\section*{Solution key: gamma contractions in $d$ dimensions and the electron mass shift}

\textbf{Question.} Derive the contraction identities for up to three slashed vectors. Use them to compare the one-loop electron mass shift in conventional dimensional regularisation (CDR) and dimensional reduction (DRED). Find the scaling, the limiting regimes and the crossovers. [20 marks]

\textbf{Conventions.} Units $\hbar=c=1$, Heaviside--Lorentz charge, $\alpha=e^2/4\pi$, metric signature $(+,-,-,\dots)$, $d=4-2\epsilon$, Feynman gauge, massless photon. The electron propagator is $i/(\slashed p-m-\Sigma)$, so the pole lies at $m+\delta m$ with $\delta m=\Sigma|_{\slashed p=m}$ to first order in $\alpha$.

\subsection*{(a) Contractions [4 marks]}

The premises are $\{\gamma^\mu,\gamma^\nu\}=2g^{\mu\nu}$ and $g^\mu{}_\mu=d$. They give $\gamma^\mu\gamma_\mu=d$. Moving $\gamma^\mu$ to the right past $\slashed a$ gives
\begin{equation}
\gamma^\mu\slashed a\gamma_\mu=2\slashed a-\slashed a\,\gamma^\mu\gamma_\mu=-(d-2)\slashed a .
\end{equation}
The same move, followed by the result just found, gives
\begin{equation}
\gamma^\mu\slashed a\slashed b\gamma_\mu=2\slashed b\slashed a+(d-2)\slashed a\slashed b
=4a\cdot b-(4-d)\slashed a\slashed b .
\end{equation}
For three vectors,
\begin{align}
\gamma^\mu\slashed a\slashed b\slashed c\gamma_\mu
&=2\slashed b\slashed c\slashed a-\slashed a\left[4b\cdot c-(4-d)\slashed b\slashed c\right]\nonumber\\
&=-2\slashed c\slashed b\slashed a+(4-d)\slashed a\slashed b\slashed c ,
\end{align}
because $2\slashed b\slashed c-4b\cdot c=-2\slashed c\slashed b$. Since $4-d=2\epsilon$, a factor $(4-d)$ multiplying a pole $1/\epsilon$ leaves the constant 2. This constant, times its coefficient, is a rational term.

\subsection*{(b) Dimensional analysis and the loop [5 marks]}

The action is dimensionless, so the fields have mass dimensions $[A]=(d-2)/2$ and $[\psi]=(d-1)/2$. The interaction $e_0\bar\psi\slashed A\psi$ then requires $[e_0]=2-d/2=\epsilon$. At first order in $e_0^2$, with $m$ as the one other scale,
\begin{equation}
\delta m=e_0^2\,m^{1-2\epsilon}\,C(\epsilon).
\end{equation}

To find $C$, let the photon index run over $n$ components: $n=d$ in CDR and $n=4$ in DRED. Momenta are $d$-dimensional in both. The extra $2\epsilon$ components in DRED are massless and couple with the same $e_0$. The derivation in (a) holds with $n$ in place of $d$, so
\begin{equation}
\Sigma=-ie_0^2\int\!\frac{d^dk}{(2\pi)^d}\,
\frac{nm-(n-2)\slashed k}{(k^2-m^2)(k-p)^2}.
\end{equation}
Combine the denominators with a Feynman parameter $x$ and set $k=l+xp$. The term odd in $l$ integrates to zero. On shell the denominator is $(l^2-\Delta)^2$ with $\Delta=(1-x)^2m^2$. With
\begin{equation}
\int\!\frac{d^dl}{(2\pi)^d}\frac{1}{(l^2-\Delta)^2}=\frac{i\,\Gamma(\epsilon)}{(4\pi)^{d/2}}\Delta^{-\epsilon}
\end{equation}
and $y=1-x$, the remaining integral is
\begin{equation}
J_n=\int_0^1\!dy\,y^{-2\epsilon}\left[2+(n-2)y\right]
=\frac{2}{1-2\epsilon}+\frac{n-2}{2-2\epsilon}.
\end{equation}
Both integrals converge for $0<\epsilon<1/2$. Explicitly,
\begin{equation}
J_{\rm CDR}=\frac{3-2\epsilon}{1-2\epsilon},\qquad
J_{\rm DRED}=J_{\rm CDR}+\frac{\epsilon}{1-\epsilon}.
\end{equation}
Define the scale $\mu$ by $e_0^2=e^2\mu^{2\epsilon}(e^{\gamma_E}/4\pi)^\epsilon$ and let $L=\ln(\mu^2/m^2)$. Then
\begin{equation}
\delta m=\frac{\alpha m}{4\pi}S_n,\qquad
S_n=e^{\gamma_E\epsilon}\,\Gamma(\epsilon)\,e^{\epsilon L}J_n .
\end{equation}

\subsection*{(c) Regimes of $\epsilon$ [4 marks]}

\textbf{Small $\epsilon$ at fixed $L$.} Use $e^{\gamma_E\epsilon}\Gamma(\epsilon)=1/\epsilon+\pi^2\epsilon/12+O(\epsilon^2)$ and $J_{\rm CDR}=3+4\epsilon+8\epsilon^2+O(\epsilon^3)$:
\begin{align}
S_{\rm CDR}&=\frac3\epsilon+3L+4+\epsilon\left(\frac{3L^2}{2}+4L+8+\frac{\pi^2}{4}\right)+O(\epsilon^2),\\
S_{\rm DRED}-S_{\rm CDR}&=\frac{e^{\gamma_E\epsilon}\,\Gamma(1+\epsilon)\,e^{\epsilon L}}{1-\epsilon}
=1+\epsilon(1+L)+O(\epsilon^2).
\end{align}
The constant 1 is a sum of two rational terms. The mass term contributes $(4-d)/\epsilon=2$. The momentum term contributes $-2\int_0^1x\,dx=-1$.

The limits do not commute. At fixed $\epsilon>0$ the difference grows without bound as $L\to\infty$ and vanishes as $L\to-\infty$. The exponent $\epsilon L$ reaches unit size at the crossover $|L|=1/\epsilon$.

\textbf{Relative difference.} The factors containing $\mu$ cancel in
\begin{equation}
r=\frac{S_{\rm DRED}-S_{\rm CDR}}{S_{\rm CDR}}=\frac{\epsilon(1-2\epsilon)}{(1-\epsilon)(3-2\epsilon)} .
\end{equation}
With $\eta=1-2\epsilon=d-3$, the two ends of the interval are
\begin{equation}
r=\frac{\epsilon}{3}-\frac{\epsilon^2}{9}+\dots\quad(\epsilon\to0),\qquad
r=\frac{\eta}{2}-\frac{5\eta^2}{4}+\dots\quad(\eta\to0).
\end{equation}
At the second end the infrared pole $2/\eta$, common to both schemes, dominates $J_n$. The leading forms meet at $\epsilon=3/8$. The maximum follows from $8\epsilon^2-12\epsilon+3=0$: it lies at $\epsilon=(3-\sqrt3)/4$, that is 0.317, with $r=7-4\sqrt3$, that is 0.0718.

The relative difference $r$, which is independent of $\mu$ and $m$, is plotted on a logarithmic scale against $\epsilon$, together with its leading forms $\epsilon/3$ and $\eta/2$. The full result approaches each form at its own end of the interval and stays below both in between. Its maximum at $\epsilon=$ 0.317 lies to the left of the point where the two forms cross.

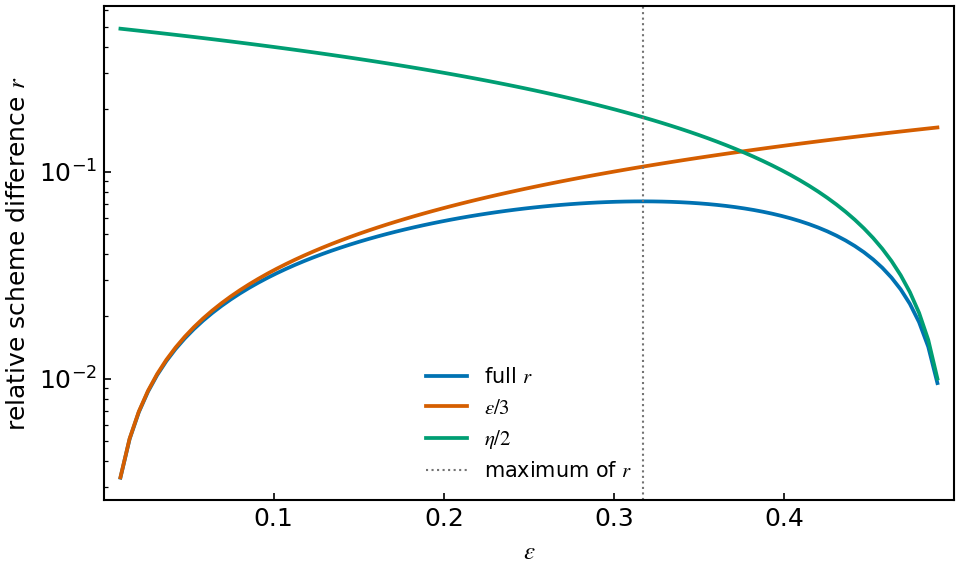

\subsection*{(d) Regimes of $\mu$, $m$ and $\alpha$ [4 marks]}

Minimal subtraction removes the same pole $3/\epsilon$ in both schemes. As $\epsilon\to0$,
\begin{equation}
\delta m_{\rm sub}=\frac{\alpha m}{4\pi}(3L+\kappa),\qquad
\kappa_{\rm CDR}=4,\quad \kappa_{\rm DRED}=5 .
\end{equation}

\textbf{Scale $\mu$.} For $|L|\gg\kappa/3$ the logarithm leads, with relative correction $\kappa/(3L)$. For $|L|\ll\kappa/3$ the rational constant leads, with relative correction $3L/\kappa$. The two terms have equal size at $\mu=m\,e^{\pm\kappa/6}$, and at the lower sign the shift vanishes. The zeros are at $\mu/m=$ 0.513 in CDR and 0.435 in DRED. Between them the two shifts have opposite signs. Replacing $\mu$ by $\mu e^{1/6}$ in the CDR expression reproduces the DRED one.

\textbf{Mass $m$ at fixed $\mu$.} As $m\to0$ the shift vanishes like $m\ln(\mu^2/m^2)$, although $\delta m_{\rm sub}/m$ diverges. As $m\to\infty$ it tends to $-\infty$ like $-m\ln(m^2/\mu^2)$. The turning point satisfies $3L+\kappa=6$: $m=\mu e^{-1/3}$ in CDR and $m=\mu e^{-1/6}$ in DRED.

\textbf{Coupling $\alpha$.} At fixed $L$ the one-loop shift is linear in $\alpha$. For $L>0$ it reaches $m$ itself when $3L+\kappa=4\pi/\alpha$, which bounds the regime of a small relative shift. In CDR this gives $\log_{10}(\mu/m)=$ 124.

\subsection*{(e) Numbers for the electron [3 marks]}

With the electron rest energy and $\alpha$ from the fundamental constants, the unit $\alpha mc^2/4\pi$ is 296.7 eV. The subtracted shifts are:

\begin{center}
\begin{tabular}{lll}
$\mu/m$ & CDR (eV) & DRED (eV)\\
\hline
0.00100 & -11111.9 & -10815.1\\
1 & 1187.0 & 1483.7\\
1000 & 13485.8 & 13782.5
\end{tabular}
\end{center}

Each row differs by one unit $\alpha mc^2/4\pi$. The pole mass $M$ must be the same in both schemes, so the subtracted mass parameters compensate:
\begin{equation}
m_{\rm DRED}(\mu)-m_{\rm CDR}(\mu)=-\frac{\alpha M}{4\pi}+O(\alpha^2).
\end{equation}
In energy units the DRED parameter is therefore lower by 296.7 eV at this order, independently of $\mu$.